**Student:** How can nonbonding orbitals fix the energy of joining two radicals? The other electrons feel the new bonds too.

**Lecturer:** Take Hückel theory: orthonormal carbon $p$ orbitals, site energy zero, resonance integral $\beta<0$, total energy summed over electrons. Let two neutral odd alternant radicals each have one nonbonding molecular orbital (NBMO), singly occupied at zero energy, with real normalised coefficients $a_r$ and $b_s$. Join them through bonds $r$–$s$ of strength $\lambda\beta$, with $\lambda\ge0$.

The first-order shifts of the filled levels sum to the perturbation's trace over them, which vanishes because each new bond connects different fragments. The degenerate NBMOs split to $\pm\lambda\beta\sum a_rb_s$, and both electrons take the lower level:

$$\delta E^{(1)}=2\lambda\beta\left|\sum a_rb_s\right|.$$

Setting $\lambda=1$ gives Dewar's perturbational molecular orbital (PMO) estimate.

**Student:** Can you check that without perturbation theory?

**Lecturer:** Take allyls 1–2–3 and 4–5–6, each with levels $0,\pm\sqrt2\beta$, and NBMOs $a=(1,0,-1)/\sqrt2$ and $b=(-1,0,1)/\sqrt2$. Give bond 3–4 strength $\lambda\beta$ and bond 6–1 strength $\sigma\lambda\beta$: $\sigma=0$ leads to hexatriene, $\sigma=1$ to benzene. The prediction is $\delta E^{(1)}=(1+\sigma)\lambda\beta$.

Orbitals even under the mirror $j\leftrightarrow7-j$ have the Hamiltonian

$$H_+=\beta\begin{pmatrix}\sigma\lambda&1&0\\1&0&1\\0&1&\lambda\end{pmatrix},$$

whose levels $x\beta$ satisfy

$$x^3-(1+\sigma)\lambda x^2+(\sigma\lambda^2-2)x+(1+\sigma)\lambda=0.$$

The odd block has $\lambda\to-\lambda$, hence opposite roots, so six electrons have $E=2\beta\sum_{i=1}^3|x_i|$.

For the ring, the cubic factorises as $(x-\lambda)(x^2-\lambda x-2)$, giving

$$\delta E=2\beta\left(\lambda+\sqrt{\lambda^2+8}-\sqrt8\right)=2\lambda\beta+O(\lambda^2).$$

For the chain, the roots to first order are $\lambda/2$ and $\pm\sqrt2+\lambda/4$. The outer shifts cancel in $\sum|x_i|$, leaving $\delta E=\lambda\beta+O(\lambda^2)$. Both slopes match.

**Student:** But a full bond has $\lambda=1$. That is hardly small.

**Lecturer:** There the chain's roots are $2\cos(k\pi/7)$ with $k=1,3,5$, so we can compare:

| Product | $E/\beta$ | $\delta E/\beta$, Hückel | $\delta E/\beta$, PMO |
|---|---|---|---|
| Hexatriene | 6.988 | 1.331 | 1 |
| Benzene | 8.000 | 2.343 | 2 |

PMO underestimates both gains. Their difference, the ring-closure gain, is 1.012 $|\beta|$ against the predicted $|\beta|$.

How far does the first-order estimate drift as the new bonds grow to full strength? Plotted against $\lambda$ for two allyls joined into a chain ($\sigma=0$) or a ring ($\sigma=1$), the Hückel gains $\delta E/\beta$ start along the PMO lines $\lambda$ and $2\lambda$, then bend above them. At $\lambda=1$ the excess is 0.331 for hexatriene and 0.343 for benzene, so the two errors nearly cancel in the ring-closure gain.

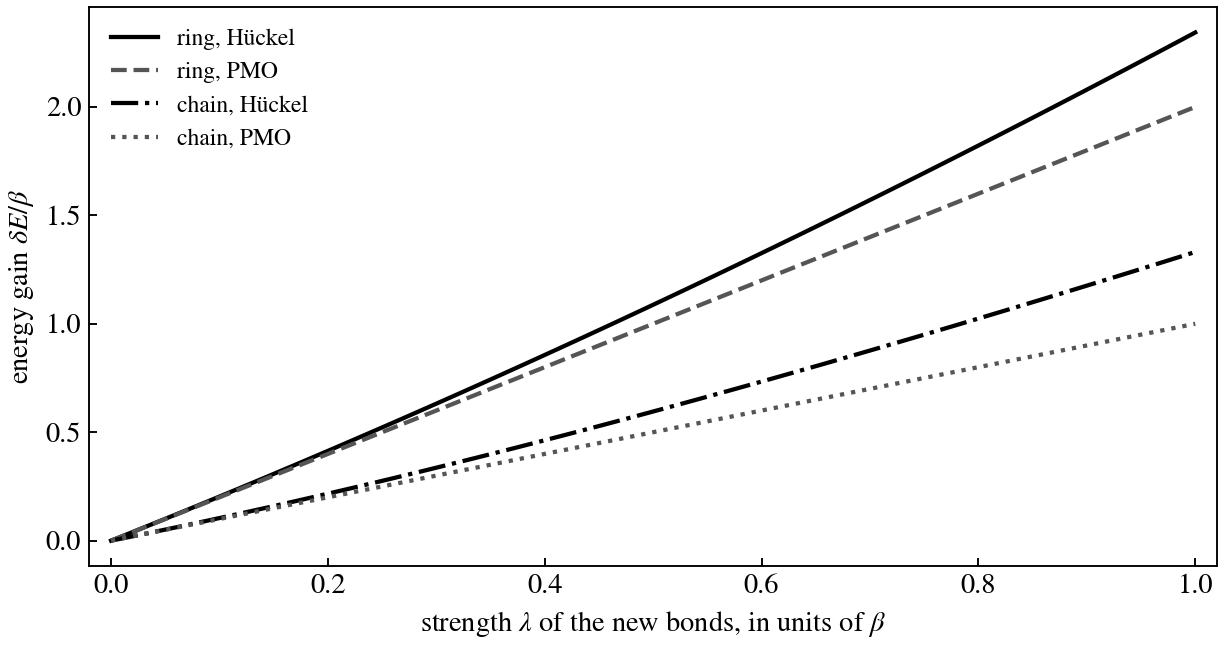

**Student:** One ring doesn't make a $4n+2$ rule.

**Lecturer:** A chain of $2p+1$ atoms has NBMO coefficients $\pm1/\sqrt{p+1}$, alternating along its odd sites, so its end coefficients have ratio $(-1)^p$. Join it end to end with a chain of $2q+1$ atoms, where $p+q\ge1$. PMO gives

$$\delta E_{\rm chain}=\frac{2\beta}{\sqrt{(p+1)(q+1)}},\qquad \delta E_{\rm ring}=\left[1+(-1)^{p+q}\right]\delta E_{\rm chain}.$$

The ring has $2(p+q+1)$ atoms. Even $p+q$ means $4n+2$ atoms, and closure doubles the first-order gain. Odd $p+q$ means $4n$ atoms, and the ring's first-order gain vanishes.

**Student:** And where does reactivity enter?

**Lecturer:** Reverse the union. The localisation energy $L_t$ is the cost of cutting atom $t$ out of an even alternant. That atom is a radical with NBMO coefficient 1. If the remainder has one NBMO, with coefficients $a_r,a_s$ at the neighbours of $t$, then to first order

$$L_t=N_t|\beta|,\qquad N_t=2|a_r+a_s|.$$

**Student:** Why not $2(|a_r|+|a_s|)$?

**Lecturer:** That is the same reactivity number unless the signs are opposite. Cyclobutadiene leaves allyl, whose ends cancel, so its $N_t$ is zero.

Cutting out a benzene atom, or a terminal hexatriene atom, leaves pentadienyl, with NBMO $(1,0,-1,0,1)/\sqrt3$, levels $0,\pm\beta,\pm\sqrt3\beta$ and energy $2(1+\sqrt3)\beta$. Benzene has $N_t=4/\sqrt3$, or 2.31, against the Hückel $L_t/|\beta|$ of 2.54. The hexatriene terminus, with one neighbour, has $2/\sqrt3$, or 1.15, against 1.52. Both calculations make the hexatriene terminus cheaper to localise.